Dear colleague,

The initial etch rate in your 5 µm opening responds to the size of the window, the strength and temperature of the bath, a neighbouring window, stirring, the thickness of the mask and the speed of the surface reaction. I shall derive the rate for a reference case and then change one thing at a time, first arguing the sign and rough size of the effect and then calculating it. I represent GaAs in bromine–methanol by a model system with assumed parameters: a III–V solid under a solution of a single diffusing oxidant. The numbers below are therefore the model's, not the material's.

Premises

The solid fills z < 0 and the liquid z > 0, and r is the distance from the axis of a circular window of radius a. I take your opening to be the diameter, so a = 2.50 µm. The mask is inert, impermeable, of zero thickness and of unlimited extent. The liquid is at rest. The etchant is dilute, diffuses with a constant coefficient D and has the molar concentration c_b far from the window. By diffusion-limited I mean that the surface reaction holds the concentration c at zero on the exposed solid. The products dissolve and affect neither transport nor reaction.

Let j be the amount of etchant arriving per unit area and time, counted positive towards the solid, so that j = D ∂c/∂z at z = 0. Suppose the solid contains n moles of formula units per unit volume and each formula unit consumes ν molecules of etchant. Removing unit volume then takes N = νn moles of etchant, and the surface recedes at the speed v = j/N. I write ⟨v⟩ for the average of v over the area of the window.

The word initial stands for two further premises: the surface is still flat, and the concentration is already steady, so that ∇²c = 0. The time scale for diffusion across the window is t_D = a²/D, and etching to a depth a at the initial mean rate would take t_E = a/⟨v⟩. I adopt the two premises for times t with t_D ≪ t ≪ t_E, and for points whose distance from the rim is large compared with the depth etched there.

The reference case

Introduce oblate spheroidal coordinates ξ ≥ 0 and 0 ≤ η ≤ 1 by

r = a√[(1 + ξ²)(1 − η²)],   z = aξη.

The window is the surface ξ = 0 and the mask is the surface η = 0. Surfaces of constant ξ meet the mask at right angles, so a concentration that depends on ξ alone sends no flux into the mask. For such a function Laplace's equation reduces to d/dξ[(1 + ξ²) dc/dξ] = 0. The solution that vanishes on the window and tends to c_b far away is

c = (2c_b/π) arctan ξ.   (1)

Just above the window η = √(1 − r²/a²), and a small step dz at fixed r changes ξ by dz/(aη). Hence ∂c/∂z = 2c_b/(πaη), and the local rate is

v(r) = 2Dc_b/[πN√(a² − r²)].   (2)

This diverges at the rim, but its integral is finite. Since r/√(a² − r²) integrates to a between 0 and a, the total consumption of etchant, I = ∫Nv 2πr dr, and the mean rate, I/(πa²N), are

I = 4Dc_b a,   ⟨v⟩ = 4Dc_b/(πNa).   (3)

It will help to define a supply length L by ⟨v⟩ = Dc_b/(NL). This is the thickness of a flat stagnant layer that would deliver the same mean flux. Marking the reference case by the index 0, we have L₀ = πa/4.

At a distance ρ ≫ a from the centre of the window, ξ approaches ρ/a and arctan ξ approaches π/2 − a/ρ. The depletion there is

c_b − c = 2c_b a/(πρ) = I/(2πDρ),   (4)

which is the field of a point sink of strength I on an impermeable plane.

Equation (2) contains the edge enhancement. The centre etches at half the mean rate, and the local rate passes through the mean at r = (√3/2)a. Integrating from r to the rim shows that the ring outside r takes the fraction √(1 − r²/a²) of the consumption, while its share of the area is 1 − r²/a².

For numbers I assume D = 10⁻⁹ m²/s at the bath temperature of 293 K, c_b = 10 mol/m³, n = 4 × 10⁴ mol/m³ and ν = 3. Then L₀ = 1.96 µm, I₀ = 1.00 × 10⁻¹³ mol/s and ⟨v⟩₀ = 42.4 nm/s. The centre recedes at 21.2 nm/s, and a point 0.25 µm inside the rim at 48.7 nm/s. The ring outside that point covers 19 % of the area and takes 44 % of the etchant. The two times are t_D = 0.00625 s and t_E = 58.9 s. Their ratio is πN/(4c_b) = 9420, whatever the radius.

First change: the size of the window

Reasoning. The reference problem contains a single length, a. Changing a magnifies the concentration field without changing its values, so each gradient scales as 1/a while the area scales as a². A smaller window should deepen faster and yet consume less etchant. Halving the diameter should double the rate and halve the consumption.

Calculation. Equation (3) gives:

diameter 2.50 µm: ⟨v⟩ = 84.9 nm/s, I = 5.00 × 10⁻¹⁴ mol/s
diameter 5 µm: ⟨v⟩ = 42.4 nm/s, I = 1.00 × 10⁻¹³ mol/s
diameter 10 µm: ⟨v⟩ = 21.2 nm/s, I = 2.00 × 10⁻¹³ mol/s
diameter 20 µm: ⟨v⟩ = 10.6 nm/s, I = 4.00 × 10⁻¹³ mol/s

The profile v/⟨v⟩ as a function of r/a is the same in all four. If you measure at a fixed distance x from the rim, however, you will find a weaker response. Putting r = a − x in (2) gives

v = 2Dc_b/[πN√(x(2a − x))],   (5)

which for x ≪ a varies as 1/√a. At x = 0.25 µm, doubling the diameter multiplies the local rate by 0.698, whereas it multiplies the rate at the centre by 1/2. The ratio of the rate at that point to the rate at the centre therefore rises from 2.29 to 3.20. The larger window etches more slowly at both places and has the stronger contrast between them.

Second change: the strength of the bath

Reasoning. The diffusion equation and its boundary conditions are linear. With D held fixed, multiplying c_b by a factor multiplies the concentration at each point by that factor, and its gradient too. The rate should rise in proportion, with no change in the shape of the profile.

Calculation. Doubling c_b to 20 mol/m³ in (3) gives ⟨v⟩ = 84.9 nm/s and I = 2.00 × 10⁻¹³ mol/s. The mean rate is the same as that obtained by halving the diameter, but the consumption is four times as large as in that case. The time t_D stays the same and t_E falls to 29.5 s, so the ratio t_E/t_D, which sets the interval available for an initial measurement, is halved.

Third change: the temperature

Reasoning. No reaction rate constant appears in (2) or (3). As long as the reaction keeps c at zero on the window, and c_b and N are held fixed, temperature acts through D alone. I assume the Arrhenius form D ∝ exp(−E/k_BT), where k_B is Boltzmann's constant, with an assumed activation energy E = 0.12 eV. Warming then speeds up the etch, by the fraction EΔT/(k_BT²) to first order in ΔT. For a step from 293 K to 303 K this estimate is 16.2 %.

Calculation. Between temperatures T₁ and T₂ the rate is multiplied by

D(T₂)/D(T₁) = exp[(E/k_B)(1/T₁ − 1/T₂)].   (6)

For the same step the gain is 17.0 %, and the mean rate becomes 49.6 nm/s. Centre and edge gain by the same factor. Under these premises an Arrhenius plot of your etch rate returns the activation energy of diffusion.

Fourth change: a second window

Reasoning. Open an identical window with its centre at a distance s from the first. This lowers the concentration on that patch of the plane to zero. By the maximum principle for Laplace's equation the concentration then falls throughout the liquid. It remains zero on the first window, so the gradient there falls and the etch slows. For the size, (4) says that one window depletes the liquid at the position of the other by the fraction 2a/(πs). For s = 20 µm I therefore expect a loss near 8.0 %.

Calculation. Take s ≫ a and work to leading order in a/s, so that each window sees the other as a point sink whose depletion is uniform across it. The premise of a steady field now requires t ≫ s²/D = 0.40 s. Each window obeys (3) with c_b reduced by the depletion due to its neighbour, and by symmetry both consume the same amount I:

I = 4Da[c_b − I/(2πDs)].

Solving for I and dividing by I₀ gives

⟨v⟩/⟨v⟩₀ = 1/[1 + 2a/(πs)].   (7)

At s = 20 µm the loss is 7.37 % and the mean rate is 39.3 nm/s. The loss is smaller than the first estimate because the neighbour is itself slowed and depletes the liquid less. At twice the spacing the loss is still 3.83 %, since the depletion (4) decays as the inverse of the distance.

Fifth change: stirring

Reasoning. I model stirring by a stagnant layer of thickness δ, above which the concentration is held at c_b. On the plane z = δ this raises the concentration from its value in (1) to c_b. By the maximum principle it rises throughout the layer, and the etch speeds up. But stirring can restore no more than the depletion that was present on that plane, and by (4) this is the fraction 2a/(πδ) on the axis and less elsewhere. For an assumed δ = 40 µm I expect a gain of a few percent, below 4.0 %.

Calculation. Take δ ≫ a, work to leading order in a/δ, and require t ≫ δ²/D = 1.6 s. The conditions of no flux through the mask and no depletion at z = δ are met by adding images of the sink (4) on the axis at z = ±2mδ, with m = 1, 2, 3, … and signs (−1)^m. The whole array is even about z = 0 and odd about z = δ, as required. At the window the images contribute the depletion

[I/(2πD)] × 2 Σ (−1)^m/(2mδ) = −I ln 2/(2πDδ).

A negative depletion is an enrichment, so I = 4Da[c_b + I ln 2/(2πDδ)], and

⟨v⟩/⟨v⟩₀ = 1/[1 − 2a ln 2/(πδ)].   (8)

The gain is 2.84 % for δ = 40 µm and 5.84 % when the layer is thinned to an assumed 20 µm.

Compare an unmasked surface under the same layer. There the steady concentration is c_b z/δ and the rate is Dc_b/(Nδ), which is 2.08 nm/s for the thicker layer and 4.17 nm/s for the thinner. Halving δ thus doubles the rate of the unmasked surface and raises that of the window by 2.92 %. Under the thicker layer the window etches 20.9 times as fast as the unmasked surface. It follows that a weak response of your small window to stirring is compatible with complete diffusion control.

Sixth and seventh changes: a thick mask, a slower reaction

Return to the single window under unlimited stagnant liquid. Give the mask a thickness h, so that the solid lies at the bottom of a cylindrical hole with inert vertical walls. Also replace the condition c = 0 on the solid by a first-order law, j = kc, with a rate constant k. I treat the two changes in one calculation and then apply them separately. The reference case is h = 0 with k → ∞.

Reasoning. In the hole the etchant has to diffuse an extra distance h, which costs a concentration drop jh/D. The reaction needs a surface concentration j/k, which is the drop across a stagnant layer of thickness D/k. Both changes should therefore act as an extra length

ℓ = h + D/k

in series with L₀. I expect the mean rate to fall by a factor near L₀/(L₀ + ℓ). Because ℓ does not shrink with the window, I also expect a weaker size effect.

Calculation. Thomson's principle of least dissipation turns this argument into two bounds. Consider the divergence-free flux fields J that carry a given total I from far away to the solid without crossing the mask. Among them the true field minimises

P = ∫ (|J|²/D) dV + ∫ (j²/k) dA,

where the first integral covers the liquid and the second the exposed solid. For the true field J = −D∇c, and Gauss's theorem turns the first integral into c_b I − ∫cj dA. Since c = j/k on the solid, the minimum is P = c_b I. With I = πa²Dc_b/L this reads P = I²L/(πa²D), so bounds on P are bounds on L.

For the lower bound, split P into the parts from the half-space above the mask, the hole and the reacting surface, and minimise each separately. The half-space part is least when the concentration is uniform over the mouth of the hole. That is the reference problem, and by (3) it gives I²/(4Da). By the Cauchy–Schwarz inequality the other two parts are least for a uniform flux, and give I²h/(πa²D) and I²/(πa²k). Adding the three yields L ≥ πa/4 + ℓ.

For the upper bound, choose a trial field with the uniform flux j = I/(πa²) down the hole and onto the solid, and continue it into the half-space as the field of point sinks (4) spread evenly over the mouth. The hole and the surface contribute as before. By Gauss's theorem the half-space part is the integral of j times the depletion over the mouth. This equals j²G/(2πD), where G is the double area integral of the inverse distance between two points of the mouth.

To find G, let the outer point of a pair lie at radius r. Seen from that point, the disc of radius r has chords of length 2r cos φ, where φ is measured from the diameter. The inverse distance integrated over that disc is ∫2r cos φ dφ from −π/2 to π/2, which is 4r. Either point of the pair can be the outer one, so G = 2∫4r × 2πr dr from 0 to a, or G = 16πa³/3. The half-space part is then 8I²/(3π²Da), and L ≤ 8a/(3π) + ℓ. Together the two bounds give

Dc_b/[N(8a/(3π) + ℓ)] ≤ ⟨v⟩ ≤ Dc_b/[N(πa/4 + ℓ)].   (9)

The series estimate is thus an upper limit on the mean rate, and any ℓ > 0 lowers the mean rate. The two limits differ by a factor of at most 32/(3π²) = 1.081.

I apply (9) to a mask of thickness 0.5 µm with an infinitely fast reaction, and to a mask of zero thickness with two assumed rate constants:

h = 0.5 µm: ℓ = 0.50 µm, ⟨v⟩/⟨v⟩₀ between 0.749 and 0.797
k = 10⁻³ m/s: ℓ = 1.0 µm, ⟨v⟩/⟨v⟩₀ between 0.629 and 0.663
k = 10⁻⁴ m/s: ℓ = 10 µm, ⟨v⟩/⟨v⟩₀ between 0.162 and 0.164

Now halve the diameter in each case. Dividing the lower limit at a/2 by the upper limit at a, and the upper limit at a/2 by the lower limit at a, brackets the factor gained. It lies between 1.58 and 1.77 for the thick mask, between 1.44 and 1.58 for the larger rate constant, and between 1.08 and 1.10 for the smaller. All three lie below the factor 2 of the reference case, as the reasoning predicted.

A finite k also removes the divergence at the rim. The maximum principle keeps c at or below c_b, so the local rate kc/N cannot exceed kc_b/N. Dividing by the lower limit in (9), with h = 0, gives

v/⟨v⟩ ≤ 1 + 8ka/(3πD).   (10)

No point of the window then etches faster than 3.12 times the mean for the larger rate constant, or 1.21 times the mean for the smaller. As k decreases towards zero, the edge enhancement and the size effect vanish together.

Which change tests diffusion control

The problem remains linear for any h and k, so a rate proportional to c_b does not distinguish diffusion control from control by a first-order reaction. A change of radius does, provided the mask thickness h is known, since h and k enter (9) through the sum h + D/k. For isolated windows, (9) places the measured quantity Dc_b/(N⟨v⟩), plotted against a, between two straight lines with slopes π/4 and 8/(3π) and the common intercept h + D/k. Where a is large compared with that intercept, the initial mean rate is inversely proportional to the radius, within the factor that separates the two limits. Where a is small compared with it, the rate levels off at Dc_b/[N(h + D/k)].

The bend away from the straight line of the reference case comes at a larger window the larger ℓ is, so that with the smaller rate constant your 5 µm opening is already close to the plateau of 8.33 nm/s. The figure shows ⟨v⟩ against the diameter on logarithmic axes, with D, c_b and N at their reference values, for the reference case, the thick mask and the two rate constants. The last three curves are the upper limits in (9), which exceed the true rates by a factor of at most 1.081.

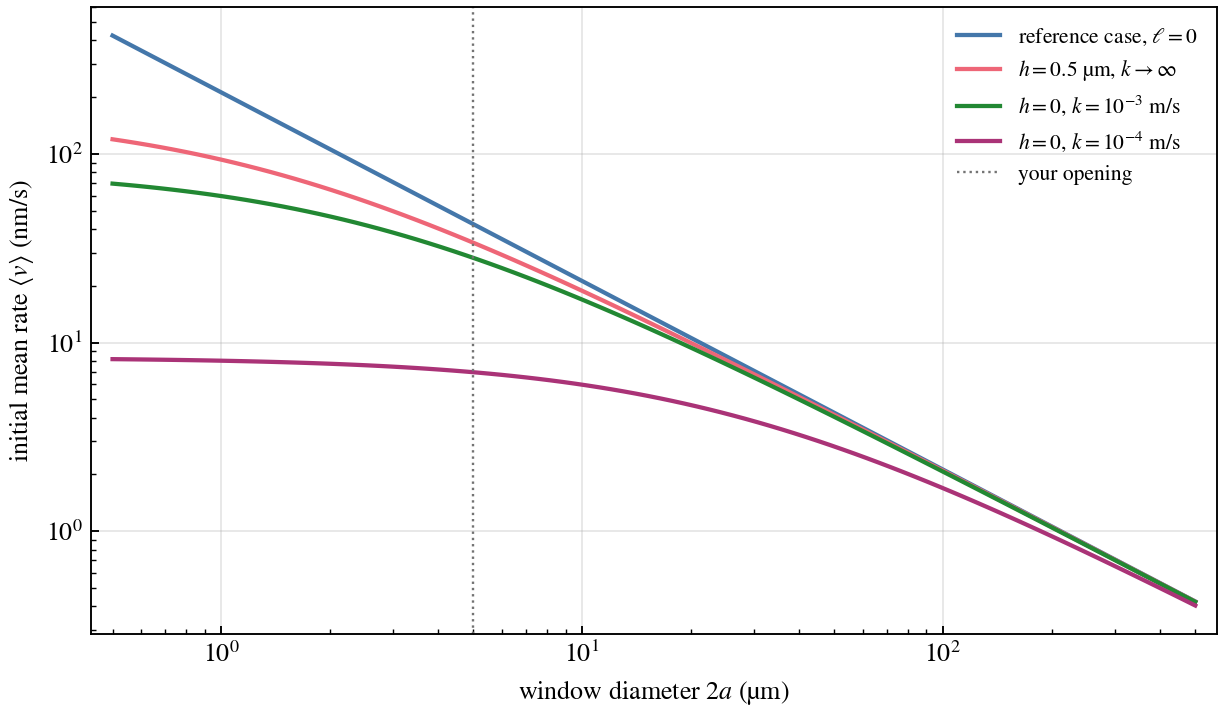

With best regards